How the fourth-order triples energy of a beryllium-like ion responds

The B⁺ ion of a boron plasma has the configuration 1s²2s², like the Be atom. How does its fourth-order triples energy E4(T) respond when the core is frozen, or when an orbital gap, an integral or the nuclear charge changes?

The working equation

Take real canonical Hartree–Fock spin orbitals with energies ε. The indices i, j, k, m run over the O occupied ones and a, b, c, e over the V virtual ones. All virtual levels are taken to lie above the occupied levels. Let (pq|rs) be the Coulomb integral between the orbital products pq and rs, and define ⟨pq‖rs⟩ = (pr|qs) − (ps|qr).

The Møller–Plesset perturbation is the Hamiltonian minus the sum of the Fock operators. The first-order wavefunction consists of double excitations with amplitudes

t_ij^ab = ⟨ab‖ij⟩/(ε_i + ε_j − ε_a − ε_b).

The perturbation couples this wavefunction to the triple excitation ijk → abc. By the Slater–Condon rules the matrix element is

W_ijk^abc = P(i/jk) P(a/bc) [Σ_e t_jk^ae ⟨ei‖bc⟩ − Σ_m t_im^bc ⟨ma‖jk⟩],

where P(i/jk) f(ijk) = f(ijk) − f(jik) − f(kji), and likewise for P(a/bc). Each distinct triple contributes W²/D at fourth order:

E4(T) = (1/36) Σ (W_ijk^abc)²/D_ijk^abc,

D_ijk^abc = ε_i + ε_j + ε_k − ε_a − ε_b − ε_c.

The sum is unrestricted, and 1/36 removes the 3! × 3! orderings of each triple. Since D is negative, E4(T) ≤ 0, so a larger magnitude means a lower energy.

Each of the O³V³ elements needs sums of length V and O, so the work scales as O³V⁴ + O⁴V³. An element can be squared, added and discarded, so no triples need be stored.

A model of the ion

Keep the occupied orbitals 1s and 2s, three virtual 2p orbitals and one virtual s orbital, s′. The assumed parameters, equal for each 2p orbital, are:

Valence gap: Δ = ε(2p) − ε(2s) = 15 eV
Core gap: Ω = ε(s′) − ε(1s) = 300 eV
Pair coupling: K = (2s 2p|2s 2p) = 2 eV
Core coupling to the 2p density: Jp = (1s s′|2p 2p) = 0.4 eV
Core coupling to the 2s density: Jv = (1s s′|2s 2s) = 1 eV

Two-electron integrals not equal to these by index symmetry are set to zero. The one-electron part is chosen to make the Fock matrix diagonal with these gaps. All numbers below belong to this model.

The double excitations are then 2s² → 2p², one for each 2p orbital, with amplitude t = −K/(2Δ) = −0.0667.

Choose i = 1s and a = s′ with equal spin, jk = 2s↑ 2s↓ and bc = 2p↑ 2p↓. Two permutations survive in the sum over e, each giving tJp. Two survive in the sum over m, each giving −tJv. Hence

W = 2t(Jp − Jv), D = −(Ω + 2Δ).

The core is thus excited by the change in the field of the valence pair as that pair moves from 2s to 2p. Two core spins and three 2p orbitals give six distinct triples:

E4(T) = 6W²/D = −6K²(Jp − Jv)²/[Δ²(Ω + 2Δ)] = −0.116 meV.

Predictions by reasoning

Define the sensitivity to a parameter x as S = ∂ ln|E4(T)|/∂ ln x, with the other parameters fixed.

1. Raise K. The amplitude grows in proportion and enters squared. The magnitude rises, with S = 2.

2. Widen Δ. The amplitude shrinks and |D| grows. Both reduce the magnitude: S = −2 − 2Δ/(Ω + 2Δ).

3. Widen Ω. W is unchanged, and Ω supplies part of |D|. The magnitude falls less than inversely: S = −Ω/(Ω + 2Δ).

4. Raise Jp. Because Jp is below Jv, the two sums in W cancel more fully. A stronger coupling therefore reduces the magnitude: S = −2Jp/(Jv − Jp).

5. Raise Jv. The cancellation weakens and the magnitude rises: S = 2Jv/(Jv − Jp).

The three integral sensitivities add to 4 and the two gap sensitivities to −3, matching the four integrals and three denominators in each term of E4(T).

Calculation

Each parameter is raised in turn by 10%. The linear estimate is S times this step, and the recomputed change comes from the closed formula. Both refer to |E4(T)|.

Parameter | S | Linear estimate | Recomputed change | New E4(T) in meV
K | 2 | +20.0% | +21.0% | −0.141
Δ | −2.09 | -20.9% | -18.1% | −0.0953
Ω | −0.909 | -9.1% | -8.3% | −0.107
Jp | −1.33 | -13.3% | -12.9% | −0.101
Jv | 3.33 | +33.3% | +36.1% | −0.158

All five signs agree with the predictions, and Jv has the largest effect. The response to Jp reverses for a large change: E4(T) vanishes at Jp = Jv and regains its starting value at Jp = 1.6 eV.

Each parabola of |E4(T)| against Jp touches zero where the two sums in W cancel, at Jv = 1 eV for one curve and at the raised value 1.1 eV for the other, with K = 2 eV, Δ = 15 eV and Ω = 300 eV held fixed. The assumed Jp = 0.4 eV lies on the falling branch. Raising Jp therefore moves the ion toward the zero and reduces the magnitude, while raising Jv moves the zero away and increases it.

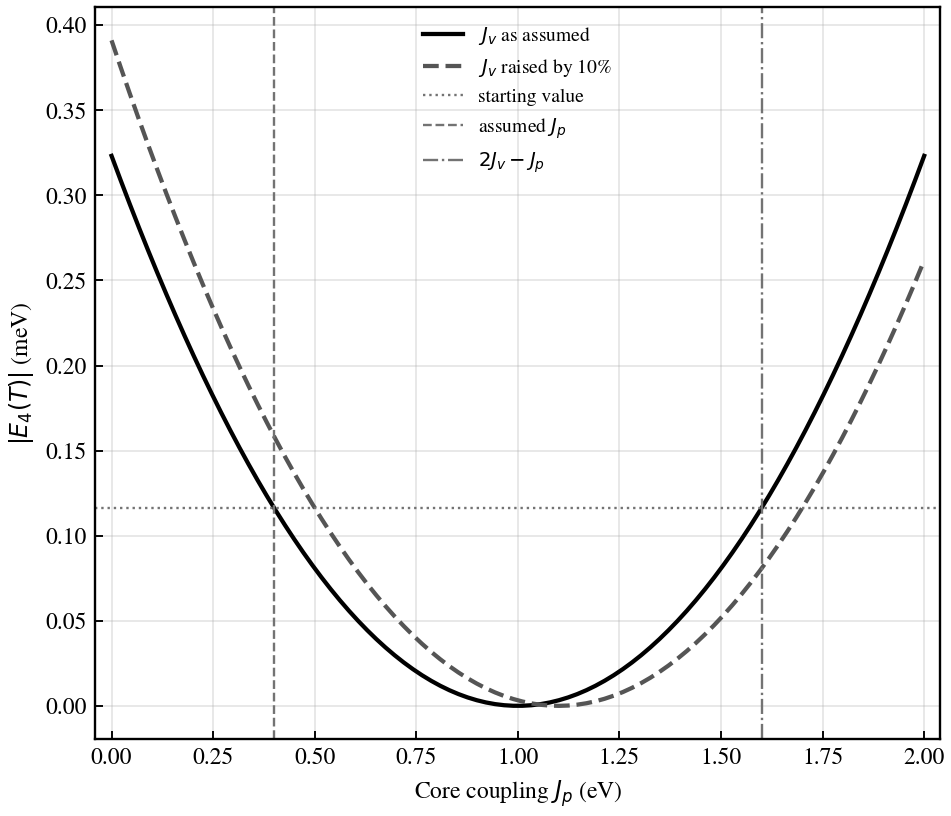

Freezing the core

W is antisymmetric in i, j, k, so it needs three different occupied spin orbitals. The 2s shell supplies two. Every triple of a 1s²2s² system therefore involves a core electron, and excluding 1s from the excitations makes E4(T) zero for any set of virtual orbitals.

Changing the nuclear charge

Go from B⁺ to Be, a charge ratio ζ = 4/5, and assume hydrogen-like scaling. Lengths vary as 1/ζ, so the integrals scale as ζ, while Ω scales as ζ². The 2s and 2p levels are degenerate for a bare nucleus, so Δ is assigned to electron repulsion and scales as ζ.

Then t is unchanged and W² falls as ζ². The denominator falls a little more slowly, because its part 2Δ scales as ζ. The magnitude should therefore drop slightly. The closed formula gives

E4(T)new/E4(T)old = (Ω + 2Δ)/(Ω + 2Δ/ζ) = 0.978,

a drop of 2.2%. If Δ scaled as ζ² too, the ratio would be ζ⁴/ζ⁶ = 1.56, a rise. In this model the scaling of the valence gap decides the sign of the response to nuclear charge.